## Appendix: A glide-protected cone need not sit at a high-symmetry momentum

The attempt in A.2 is **wrong**: it pins the surface Dirac cone to a high-symmetry momentum and so takes a Möbius insulator for a trivial one.

### A.1 Model

We model canted antiferromagnetic MnBi$_2$Te$_4$ as a stack of insulating layers $n$ along $z$, two per cell of height $c$, with Chern numbers $C=(-1)^n$ and moments along $(s,0,(-1)^n\sqrt{1-s^2})$. A field along $x$ sets the canting $s$. We assume noninteracting electrons and a bulk gap that stays open. The glide, $x\to-x$ followed by a translation $c/2$ along $z$, exchanges the $C=+1$ and $C=-1$ layers.

On a face normal to $y$, each layer contributes one chiral edge mode of velocity $(-1)^nv$. Let $q$ be the wave number along $x$, and $k$ that along $z$ times $c$. The modes are assumed to merge into the bulk bands before $q$ reaches the zone boundary, which leaves the glide line $q=0$ to be examined. In the basis of even and odd layers, with the phase of the glide chosen so that $G^2=e^{-ik}$,

$$G=\begin{pmatrix}0&e^{-ik}\\1&0\end{pmatrix},\qquad H=\hbar vq\,\sigma_z+wG+w^*G^\dagger .\tag{1}$$

Here $\sigma_z$ is a Pauli matrix and $w=it-u$ is the hopping between neighbouring edges, with $0\le u<t$. For any $w$, $GH(q,k)G^\dagger=H(-q,k)$. The energies are

$$E=\pm\sqrt{(\hbar vq)^2+\varepsilon^2},\qquad \varepsilon(k)=2t\sin\frac k2-2u\cos\frac k2 .\tag{2}$$

Time reversal combined with the half translation acts as the antiunitary map $S|n,q\rangle=(-1)^n|n+1,-q\rangle$. It reverses $s$ and sends $u\to-u$, so $u=0$ at zero field. Define $\nu$ as the number of surface cones modulo 2.

### A.2 The wrong attempt

1. At zero field $S$ is a symmetry with $S^2=-e^{-ik}$, so a Kramers pair forms a cone at $q=k=0$.
2. In a field, a protected cone must still lie at a high-symmetry momentum, $k=0$ or $k=\pi$.
3. By (2), the splittings there are $4u$ and $4t$, both nonzero for $u>0$.
4. Hence the field opens a surface gap $4u$, and $\nu=0$. **(Wrong.)**

### A.3 The symptom

On $q=0$, the state with glide eigenvalue $g_\pm=\pm e^{-ik/2}$ has energy $E_\pm=\pm\varepsilon(k)$. Thus $E_+(0)=-2u$ is negative and $E_+(\pi)=2t$ is positive. The lower state carries $g_+$ at one of the inspected momenta and $g_-$ at the other. A band separated by a gap would keep its label continuously, so the claimed gap cannot exist.

### A.4 The faulty line

Step 2 is at fault. The pinning in step 1 comes from $S$, which reverses $k$ and is broken by the canting. The glide leaves every point of the line $q=0$ fixed and singles out none.

### A.5 Mended derivation

**An odd number of crossings.** Under $k\to k+2\pi$ the eigenvalues $g_\pm$ exchange. For any glide-symmetric two-band Hamiltonian, $f=E_+-E_-$ therefore obeys

$$f(k+2\pi)=-f(k).$$

If its zeros are simple, $f$ has an odd number of them per period. Crossings appear and annihilate in pairs, and one survives. In model (1),

$$\varepsilon=2|w|\sin\frac{k-k_0}{2},\qquad k_0=2\arctan\frac ut .\tag{3}$$

There is one cone, at $(q,k)=(0,k_0)$, so $\nu=1$. The field moves it along the glide line.

**The axion angle.** Break the glide at the surface by alternating hoppings $w(1\pm\delta)$, with $0<|\delta|<1$. The lower off-diagonal element of $H$ becomes

$$\Delta=w(1+\delta)+w^*(1-\delta)e^{ik},$$

which has winding number 0 for $\delta>0$ and 1 for $\delta<0$. Integrating the lower band's Berry curvature over $q$ leaves $\partial_k\arg\Delta$, up to an overall sign. The Hall conductances of the two gapped surfaces thus differ by $e^2/h$. The glide exchanges these surfaces and reverses the Hall conductance, so the values are $\pm e^2/2h$. Since a gapped surface has Hall conductance $(\theta/2\pi)\,e^2/h$ modulo $e^2/h$, the axion angle is $\theta=\pi$ modulo $2\pi$.

**Two copies.** Take two stacks and rotate the phase of $w$ in the second until $w\to-w$, which preserves the glide. With $D=wG+w^*G^\dagger$ and a real coupling $m$,

$$H_2=\begin{pmatrix}\hbar vq\,\sigma_z+D&mG\\mG^\dagger&\hbar vq\,\sigma_z-D\end{pmatrix}$$

is glide symmetric and satisfies $H_2^2=(\hbar vq)^2+\varepsilon^2+m^2$. The doubled surface is gapped, so by the bulk–boundary correspondence the doubled stack is trivial. The single stack is nontrivial because $\theta=\pi$. It therefore generates a subgroup $\mathbb Z_2$ of the twisted equivariant K-group, which classifies glide-symmetric insulators under direct sum. On this subgroup

$$\nu=\theta/\pi \pmod 2 .$$

### A.6 Size of the error

Assume $u=u_0s$, with assumed parameters $t=$ 20 meV, $u_0=$ 5 meV and $c=$ 3 nm. The numbers below belong to the model, not to the compound.

| Canting $s$ | False gap $4u$ (meV) | True gap (meV) | $k_0/\pi$ | Cone shift $k_0/c$ (nm$^{-1}$) |
|---|---|---|---|---|
| 0.2 | 4 | 0 | 0.0318 | 0.0333 |
| 0.5 | 10 | 0 | 0.0792 | 0.0829 |
| 0.8 | 16 | 0 | 0.126 | 0.132 |

The false gap is the splitting of a gapless cone read at a distance $k_0$ from its node, and it vanishes as $s\to0$. The error in the invariant does not shrink: for every $u>0$ the attempt gives $\nu=0$ instead of $\nu=1$, misplacing $\theta$ by $\pi$ and the Hall conductance of a gapped face by $e^2/2h$ modulo $e^2/h$.

Where does the cone go when the field splits the levels at $k=0$? The plot shows the two glide branches $E_\pm=\pm\varepsilon(k)$ on $q=0$, at zero field and at canting $s=$ 0.8, with $t=$ 20 meV and $u_0=$ 5 meV. The canted branches are 16 meV apart at $k=0$, which the attempt reads as a gap, but they still cross: the node has only moved to $k_0/\pi=$ 0.126.

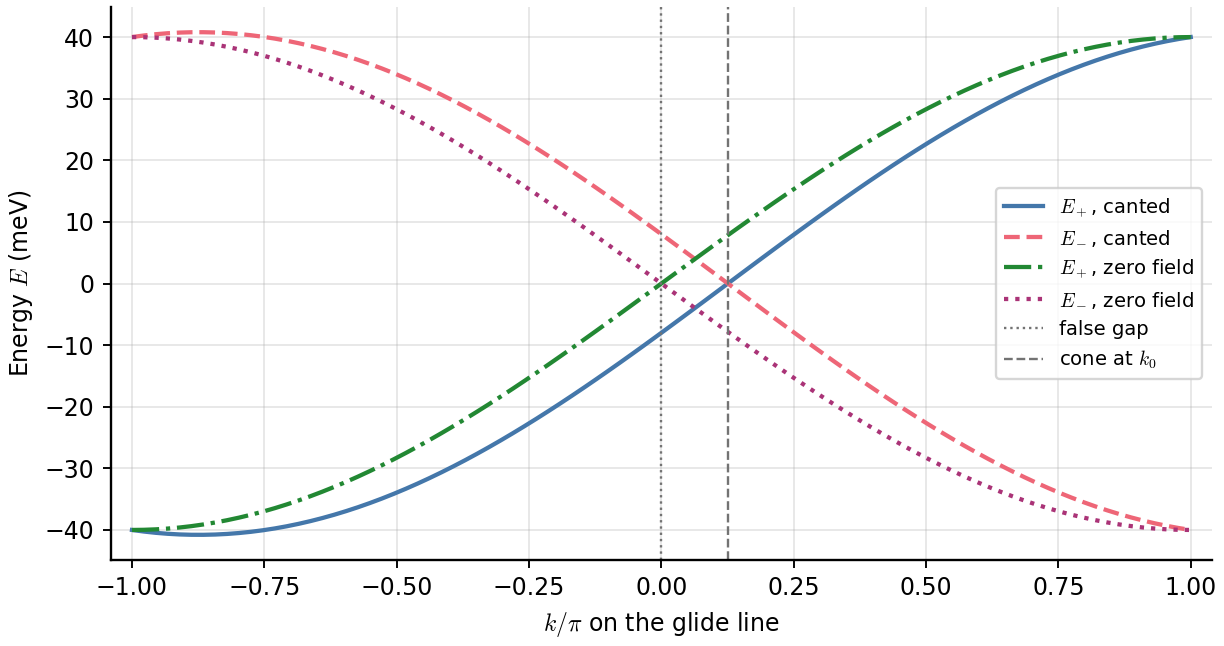

